# Choosing wave numbers for a spin spiral

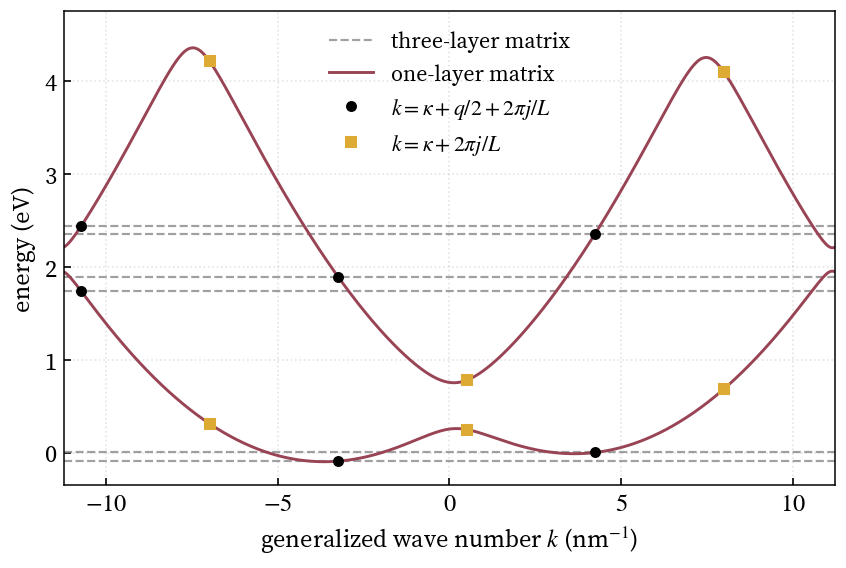

A model electron moves along the axis of a magnetic spiral that turns by 120° per atomic layer. The field repeats after three layers, a length $L=0.84$ nm. A three-layer matrix at Bloch wave number $\kappa=0.5$ nm$^{-1}$ gives the dashed levels. A one-layer matrix can replace it, because moving by one layer while turning the spin by 120° leaves the Hamiltonian unchanged. Its label $k$ belongs to this combined operation.

Which $k$ reproduce the dashed levels? With $q$ the turn angle per unit length, the spin-up part of the state has wave number $k-q/2$. This must equal $\kappa$ up to multiples of $2\pi/L$, which gives the black dots: one on each dashed line.

The yellow squares omit $q/2$. Find those between the second and third dashed lines from the bottom: the three-layer matrix has no level there. Along $k$, each square near the centre lies midway between two dots. The dots are about 7.5 nm$^{-1}$ apart, and $q/2$ is half that step.

For $p$ full turns within $L$, $q/2=\pi p/L$. An even $p$ shifts the list by whole steps, so the faulty rule gives the correct levels. Test such a code with an odd $p$.